\section*{Mass scaling of turbomolecular compression}

The zero-flow compression $K_0$ of a turbomolecular pump is the outlet pressure divided by the inlet pressure when no net gas passes through. This guide derives how $K_0$ changes from one gas to another in the same pump. The result to be reached is
\begin{equation}
\frac{\ln K_{0a}}{\ln K_{0b}}=\sqrt{\frac{M_a}{M_b}} ,
\label{goal}
\end{equation}
for gases $a$ and $b$ of molar masses $M_a$ and $M_b$, at equal temperature and equal rotor speed. At each pause, cover the lines below it and write down your own prediction first.

\subsection*{1. Premises and conventions}

\begin{enumerate}
\item The flow is free-molecular: molecules meet walls but not each other.
\item The gas on both sides of every rotor row is Maxwellian at temperature $T$, uniform along the row, and at rest relative to the housing. Stationary surfaces between the rows restore this state and sustain no pressure difference of their own.
\item A rotor row is unrolled into a straight, periodic row of blades. The axis $x$ points from inlet to outlet, $y$ lies along the row, and $z$ lies along the blades. The blades are uniform and unbounded in $z$ and move towards $-y$ at constant speed $u$.
\item The row is mapped onto itself by a half turn about some line parallel to $z$. A row of flat, inclined blades has this symmetry.
\item A molecule that hits a blade is re-emitted diffusely, by the cosine law in the frame of the blade. Every molecule that enters the row finally leaves it on one side or the other. Both gases obey this same law.
\item The pump has $N$ identical rotor rows and no leak around them.
\end{enumerate}

The thermal speed used here is the most probable speed, and the speed ratio is blade speed over thermal speed:
\begin{equation}
v=\sqrt{\frac{2k_{\mathrm B}T}{m}},\qquad s=\frac{u}{v},
\label{speed}
\end{equation}
where $m$ is the mass of one molecule.

\subsection*{2. Compression of one row}

Let $n_1$ and $n_2$ be the number densities on the inlet and outlet sides. Let $P_{12}$ be the probability that a molecule entering from the inlet side leaves on the outlet side, and $P_{21}$ the probability for the reverse passage.

\textbf{Pause and predict.} With no net flow, which ratio of probabilities fixes $n_2/n_1$?

The row moves parallel to its own entry planes, so its motion does not change the rate at which molecules cross them. With $\xi=v_x/v$, the rate per unit area is
\begin{equation}
J=n v\int_0^\infty \frac{\xi e^{-\xi^2}}{\sqrt{\pi}}\,d\xi=\frac{n v}{2\sqrt{\pi}} .
\end{equation}
The two entry planes have equal area. Zero net flow therefore requires $n_1P_{12}=n_2P_{21}$. Since the temperatures are equal, the density ratio is also the pressure ratio, and the compression of one row is
\begin{equation}
K=\frac{n_2}{n_1}=\frac{P_{12}}{P_{21}} .
\label{row}
\end{equation}

\subsection*{3. Why the mass enters through the speed ratio}

Work in the frame of the blades. There the blades are at rest and the gas drifts towards $+y$ at speed $u$.

\textbf{Pause and predict.} A molecule enters at a given point of the row. Does its chance of getting through depend on its speed, or on its direction?

Between walls the molecule flies in a straight line. The place where it first hits a blade, if it hits one, is set in the $xy$ plane by its entry point and by the angle $\phi$, defined by $\tan\phi=v_y/v_x$. The component $v_z$ has no influence, because the blades are uniform along $z$. After a hit, the cosine law fixes the distribution of new directions without reference to the old velocity or to the mass. The same argument applies to every later flight. Averaged over entry points, the chance of passing from inlet to outlet is thus a function $\tau(\phi)$ of angle, set by the geometry and the same for both gases.

Now average over the incoming molecules. Let $\xi=v_x/v$ and $\eta=v_y/v$, with velocities taken in the blade frame. The entering molecules have the normalised distribution $2\xi e^{-\xi^2}$ in $\xi>0$, the factor $\xi$ being due to the crossing rate. The distribution in $\eta$ is a Gaussian centred on $s$. Hence $P_{12}=P(s)$ with
\begin{equation}
P(s)=\int_0^\infty\! d\xi\; 2\xi e^{-\xi^2}\int_{-\infty}^{\infty}\! d\eta\;\frac{e^{-(\eta-s)^2}}{\sqrt{\pi}}\;\tau(\phi) .
\label{cart}
\end{equation}
Temperature, mass and blade speed appear here in the single combination $s$.

Put $\xi=r\cos\phi$ and $\eta=r\sin\phi$, so that $d\xi\,d\eta=r\,dr\,d\phi$:
\begin{equation}
P(s)=\frac{2e^{-s^2}}{\sqrt{\pi}}\int_{-\pi/2}^{\pi/2}\! d\phi\,\cos\phi\,\tau(\phi)\int_0^\infty\! dr\; r^2e^{-r^2+2rs\sin\phi} .
\label{polar}
\end{equation}

\subsection*{4. Symmetry removes the even terms}

\textbf{Pause and predict.} What does the half turn of premise 4 do to the drift of the gas?

The half turn reverses both $x$ and $y$. It exchanges inlet and outlet, leaves the row as it was, and turns a drift towards $+y$ into a drift towards $-y$. A molecule going from outlet to inlet at speed ratio $s$ is therefore equivalent to one going from inlet to outlet at speed ratio $-s$:
\begin{equation}
P_{21}=P(-s),\qquad \ln K=\ln P(s)-\ln P(-s) .
\label{odd}
\end{equation}
The right-hand side changes sign with $s$, so $\ln K$ is an odd function. Its expansion has no constant term and no quadratic term:
\begin{equation}
\ln K=g s+q s^3+\dots,\qquad g=\frac{2P'(0)}{P(0)} .
\label{series}
\end{equation}
The expansion exists because $\tau$ is bounded and the Gaussian makes the integrals of all powers of $r$ converge. It is also required that $P(0)>0$, meaning that the row at rest lets some gas through.

The missing constant matters. If $\ln K_0$ were a straight line in $s$ with a nonzero intercept, the ratio for two gases would not be the ratio of their speed ratios. The word ``linear'' must here mean ``proportional'', and the symmetry supplies that property.

\subsection*{5. The slope}

\textbf{Pause and predict.} Which power of $r$ appears when equation (\ref{polar}) is differentiated once at $s=0$?

The derivative of the exponential brings down $2r\sin\phi$, while the prefactor $e^{-s^2}$ has zero slope at $s=0$. The two radial integrals needed are
\begin{equation}
\int_0^\infty r^2e^{-r^2}dr=\frac{\sqrt{\pi}}{4},\qquad
\int_0^\infty r^3e^{-r^2}dr=\frac12 .
\end{equation}
They give
\begin{equation}
P(0)=\frac12\int_{-\pi/2}^{\pi/2}\cos\phi\,\tau\,d\phi,\qquad
P'(0)=\frac{2}{\sqrt{\pi}}\int_{-\pi/2}^{\pi/2}\sin\phi\cos\phi\,\tau\,d\phi ,
\end{equation}
and therefore
\begin{equation}
g=\frac{8}{\sqrt{\pi}}\;
\frac{\int\sin\phi\cos\phi\,\tau(\phi)\,d\phi}{\int\cos\phi\,\tau(\phi)\,d\phi} ,
\label{slope}
\end{equation}
with both integrals from $-\pi/2$ to $\pi/2$. The slope contains the blade geometry through $\tau$, but neither mass nor temperature. A row that passes molecules more readily at positive $\phi$ than at the mirrored negative angle has $g>0$ and compresses towards the outlet.

\subsection*{6. From one row to the pump, and from one gas to another}

With no net flow through the pump and no leak, each row has zero net flow. The outlet pressure of one row is the inlet pressure of the next, so the pressure ratios multiply:
\begin{equation}
K_0=K^N,\qquad \ln K_0=N\ln K .
\end{equation}
Now add the last premise: $s$ is small enough for the cubic and higher terms of equation (\ref{series}) to be dropped. Then
\begin{equation}
\ln K_0=N g\,\frac{u}{v}=N g\,u\sqrt{\frac{m}{2k_{\mathrm B}T}} .
\label{linear}
\end{equation}

\textbf{Pause and predict.} Write this line for gases $a$ and $b$ and divide. What survives?

The factors $N$, $g$, $u$ and $T$ are common to both gases and cancel, provided $g$ and $u$ are not zero. The ratio of molecular masses equals that of molar masses, which gives equation (\ref{goal}). Exponentiation turns it into a rule for prediction:
\begin{equation}
K_{0a}=K_{0b}^{\,p},\qquad p=\sqrt{\frac{M_a}{M_b}} .
\label{power}
\end{equation}
For hydrogen predicted from nitrogen, $p=0.27$: the hydrogen compression is the nitrogen compression raised to that power. For methane predicted from hydrogen the lighter gas is the reference, and $p$ exceeds 1.

The rule also shows how a reading error travels. Differentiating $\ln K_{0a}=p\ln K_{0b}$ at fixed $p$ gives
\begin{equation}
\frac{dK_{0a}}{K_{0a}}=p\,\frac{dK_{0b}}{K_{0b}} .
\label{error}
\end{equation}
A small relative error in the reference reading is multiplied by $p$.

\subsection*{7. Testing the linear step on a solvable row}

To see what the dropped terms do, take an assumed passage law, chosen for its solvable integrals and not calculated from a blade section:
\begin{equation}
\tau(\phi)=\tau_0(1+\beta\sin\phi),\qquad 0<\beta<1,\quad 0<\tau_0\le\frac{1}{1+\beta} .
\end{equation}
The bounds keep $\tau$ between 0 and 1. Since the incoming distribution is normalised, $P(s)=\tau_0[1+\beta\mu(s)]$, where $\mu(s)$ is the mean of $\sin\phi$ over the incoming molecules.

\textbf{Pause and predict.} Which integral in equation (\ref{polar}) should be done first?

Take the angle first. With $t=\sin\phi$ and $a=2rs$,
\begin{equation}
\int_{-1}^{1}t e^{at}\,dt=\frac{2\cosh a}{a}-\frac{2\sinh a}{a^2} .
\end{equation}
Multiplication by $r^2$ leaves the radial integral
\begin{equation}
\mu(s)=\frac{2e^{-s^2}}{\sqrt{\pi}}\int_0^\infty e^{-r^2}
\left[\frac{r\cosh(2rs)}{s}-\frac{\sinh(2rs)}{2s^2}\right]dr .
\end{equation}
Completing the square in the two exponentials of $\sinh$ gives the first integral below. Differentiating it with respect to $s$ and dividing by 2 gives the second:
\begin{equation}
\int_0^\infty e^{-r^2}\sinh(2rs)\,dr=\frac{\sqrt{\pi}}{2}e^{s^2}\mathrm{erf}(s),
\end{equation}
\begin{equation}
\int_0^\infty r e^{-r^2}\cosh(2rs)\,dr=\frac12+\frac{\sqrt{\pi}}{2}\,s\,e^{s^2}\mathrm{erf}(s) .
\end{equation}
Insert both:
\begin{equation}
\mu(s)=\left(1-\frac{1}{2s^2}\right)\mathrm{erf}(s)+\frac{e^{-s^2}}{\sqrt{\pi}\,s} .
\label{mu}
\end{equation}
This function is odd, so equation (\ref{odd}) becomes
\begin{equation}
\ln K=\ln\frac{1+\beta\mu(s)}{1-\beta\mu(s)}=2\,\mathrm{artanh}[\beta\mu(s)] .
\label{full}
\end{equation}

For small $s$, the series of the error function and of the exponential give
\begin{equation}
\mu(s)=\kappa\left(s-\frac{s^3}{5}+\dots\right),\qquad \kappa=\frac{4}{3\sqrt{\pi}} .
\end{equation}
The terms in $1/s$ cancel. With $\mathrm{artanh}\,w=w+w^3/3+\dots$, it follows that
\begin{equation}
\ln K=2\beta\kappa\,s\,(1+\chi s^2+\dots),\qquad
\chi=\frac{16\beta^2}{27\pi}-\frac15 .
\label{chi}
\end{equation}
The slope $2\beta\kappa=8\beta/(3\sqrt{\pi})$ agrees with equation (\ref{slope}), whose two integrals are here $2\tau_0\beta/3$ and $2\tau_0$. Dividing the expressions for two gases and keeping terms of second order gives
\begin{equation}
\frac{\ln K_{0a}}{\ln K_{0b}}=\sqrt{\frac{M_a}{M_b}}\,\left[1+\chi\,(s_a^2-s_b^2)+\dots\right] .
\label{corr}
\end{equation}

\textbf{Pause and predict.} If $a$ is the heavier gas, does this correction raise or lower the exponent?

At equal $u$ and $T$ the heavier gas has the larger $s$. Because $16/(27\pi)<1/5$, $\chi$ is negative for every allowed $\beta$. To this order, the correction lowers the exponent for this passage law.

\subsection*{8. Numerical illustration: methane predicted from hydrogen}

A model pump runs at a blade speed of 200 m/s with gas and walls at 300 K. Its hydrogen compression is given as $K_0(\mathrm{H_2})=6.3$. The molecular masses are 2.016 amu for hydrogen and 16.043 amu for methane.

\textbf{Pause and predict.} Before calculating, decide whether the methane compression is the hydrogen value times $p$ or to the power $p$.

It is to the power $p$, by equation (\ref{power}). The exponent and the prediction are
\begin{equation}
p=\sqrt{\frac{16.043}{2.016}}=2.821,\qquad
K_0(\mathrm{CH_4})=6.3^{\,p}=180 .
\end{equation}
By equation (\ref{error}), a small relative error in the hydrogen reading appears in this prediction multiplied by 2.82.

The blade speed and temperature were not needed for that prediction, but they allow a check of the linear step. Equation (\ref{speed}) gives these values:

\begin{center}
\begin{tabular}{lcc}
Gas & $v$ (km/s) & $s$ \\
\hline
Hydrogen & 1.57 & 0.127 \\
Methane & 0.558 & 0.359
\end{tabular}
\end{center}

For the passage law of section 7 with an assumed $\beta=0.8$, equation (\ref{full}) replaces $p$ by
\begin{equation}
p_{\mathrm{full}}=\frac{\mathrm{artanh}[\beta\mu(s_{\mathrm{CH_4}})]}{\mathrm{artanh}[\beta\mu(s_{\mathrm{H_2}})]}=2.796 .
\end{equation}
The same hydrogen reading then gives a methane compression of 172, against 180 from the linear law. The full value is lower, as the sign of $\chi$ predicted. The difference is 4.6 per cent of the linear-law prediction, for this model pump and this assumed passage law.

The plot below shows $\ln K$ of one row against the speed ratio for this passage law with $\beta=0.8$, from equation (\ref{full}), together with its linear term $2\beta\kappa s$. The vertical lines mark the two gases at a blade speed of 200 m/s and a temperature of 300 K. Both lie where the curves are still close together; at larger $s$ the full curve falls further and further below the straight line.

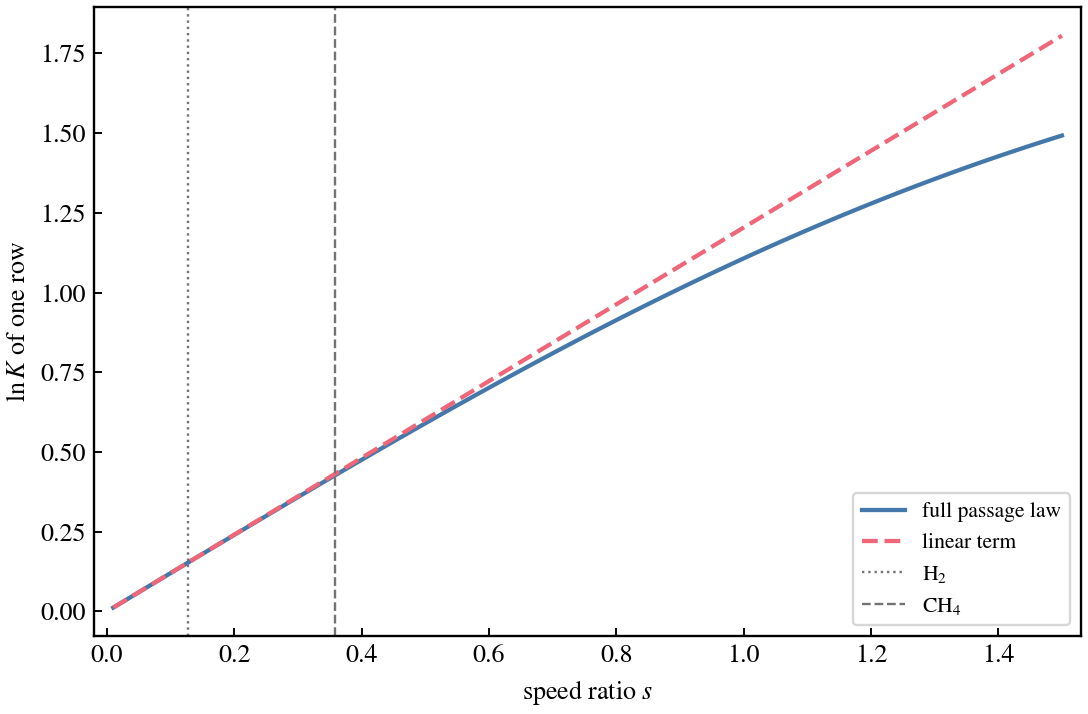

